Two mesas and one trench: sidewall-to-top dose ratio and pitch limit

Model and conventions

I take two parallel SiC mesas, implanted with Al, with flat tops at the same level and vertical sidewalls. Each has height H = 1000 nm and width W = 800 nm, and the trench between them has width S = 600 nm. The mesas are long, so I work in the cross-section. A single mesa has no neighbour to shade it, so two mesas are the fewest that can show a pitch limit.

The total dose Q = 10¹⁵ cm⁻² is counted per unit area perpendicular to the beam. Half arrives at tilt +θ and half at −θ, measured from the wafer normal in the plane of the cross-section, with 0 < θ < 90°. Ions fly straight, the beam is uniform, and each ion stays where it first hits. "Dose" on a surface means ions received per unit area of that surface. Under these premises neither the ion species nor the mesa material enters the result.

Unshaded surfaces

With x to the right and y up, the two beam directions are (±sin θ, −cos θ). A surface receives the beam dose times the cosine of the angle between its outward normal and the reversed beam.

Top, hit by both halves:
D_top = 2 · (Q/2) cos θ = Q cos θ

Sidewall, hit by the one half that faces it:
D_wall = (Q/2) sin θ

Their ratio is
ρ = D_wall / D_top = (tan θ)/2.

The factor 1/2 arises because the top collects both halves and each wall collects one.

Shading in the trench

I follow the half that travels to the right. An ion crosses the trench opening at a distance x from the left mesa, 0 ≤ x ≤ S. It meets the right-hand wall at depth
z = (S − x)/tan θ,
provided z ≤ H; otherwise it lands on the floor. The ion entering at x = 0, at the edge of the left mesa, reaches the plane of the right-hand wall at depth
d = S/tan θ.

The wall is therefore lit from its top edge down to the smaller of d and H. It is lit down to its foot when d ≥ H, which means
tan θ ≤ S/H.

Putting this into ρ gives the limit for full exposure:
ρ ≤ S/(2H).

By mirror symmetry the other half treats the left-hand wall in the same way. The two outer walls of the pair have no neighbour and keep ρ = (tan θ)/2 at every tilt.

Check by counting ions

Per unit length of trench, the opening admits Q S cos θ ions. With full exposure the two inner walls take 2H · (Q/2) sin θ = Q H sin θ. The floor gets the rest:
N_floor = Q (S cos θ − H sin θ).

This falls to zero at tan θ = S/H, so the pitch limit is the tilt at which the floor receives no more ions. Beyond it, the two walls share everything that enters. The dose averaged over the full height of one wall is then Q S cos θ/(2H), and its ratio to the top dose stays at S/(2H). Both regimes fit in one line:

ρ_mean = ½ min(tan θ, S/H).

Numbers

The limiting tilt is arctan(S/H) = 31.0°, and the bound is S/(2H) = 0.300. I compare one tilt on each side of it.

Tilt 25° (full exposure):
- top dose: 9.06 × 10¹⁴ cm⁻²
- wall dose, uniform over the height: 2.11 × 10¹⁴ cm⁻²
- ratio: 0.233

Tilt 40° (shaded foot):
- top dose: 7.66 × 10¹⁴ cm⁻²
- wall dose on the lit strip: 3.21 × 10¹⁴ cm⁻²
- lit depth: 715 nm; below it the dose is zero
- ratio on the lit strip: 0.420
- ratio averaged over the height: 0.300

At the larger tilt the lit strip exceeds the bound, but the average over the wall equals it. So S/(2H) limits the local ratio under the condition of full exposure, and it limits the height-averaged ratio at any tilt.

Averaging the wall dose over the full height turns ρ = (tan θ)/2 into ρ_mean = ½ min(tan θ, S/H); both ratios are plotted against the tilt for S = 600 nm and H = 1000 nm. They coincide up to the limiting tilt of 31.0°. Beyond it the ratio on the lit strip keeps rising, while the average stays at 0.300.

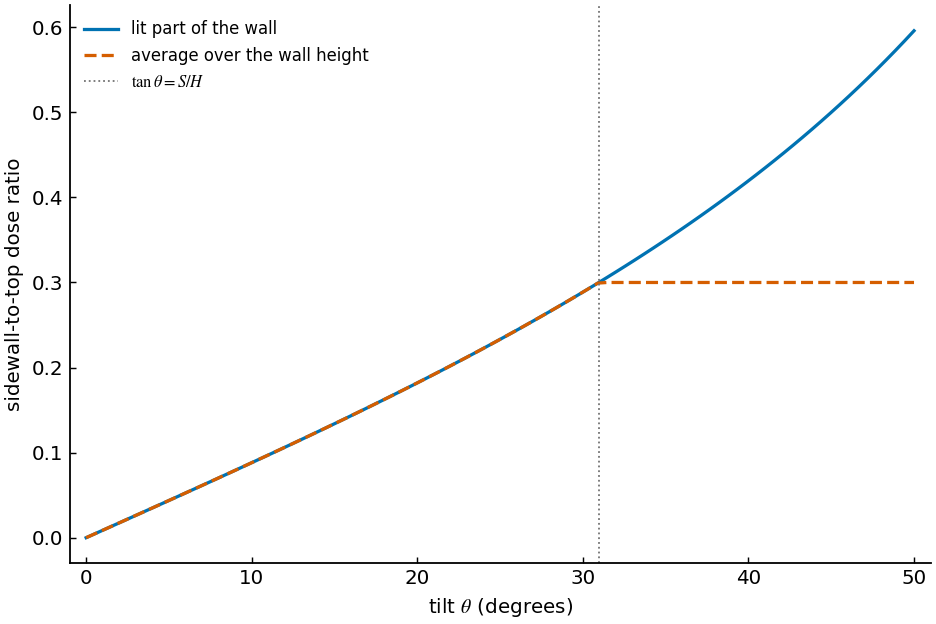

Comparison with the general statement

Now I repeat the mesas with pitch P = W + S. No mesa rises above the common top plane, so every trench opening receives the same two uniform beams as the opening in my pair. Inside the trench the ion paths are the same too. The two-mesa result therefore carries over to each trench of the array without change:

ρ = (tan θ)/2, with full exposure for ρ ≤ (P − W)/(2H).

Read as a design rule, a wanted ratio ρ on a fully exposed wall fixes the tilt and the smallest pitch:

tan θ = 2ρ, P ≥ W + 2ρH.

For equal doses on top and wall, ρ = 1, this requires a tilt of 63.4° and a trench at least 2000 nm wide. With the given mesa width the pitch must be at least 2800 nm. The present trench, 600 nm wide, cannot meet that condition.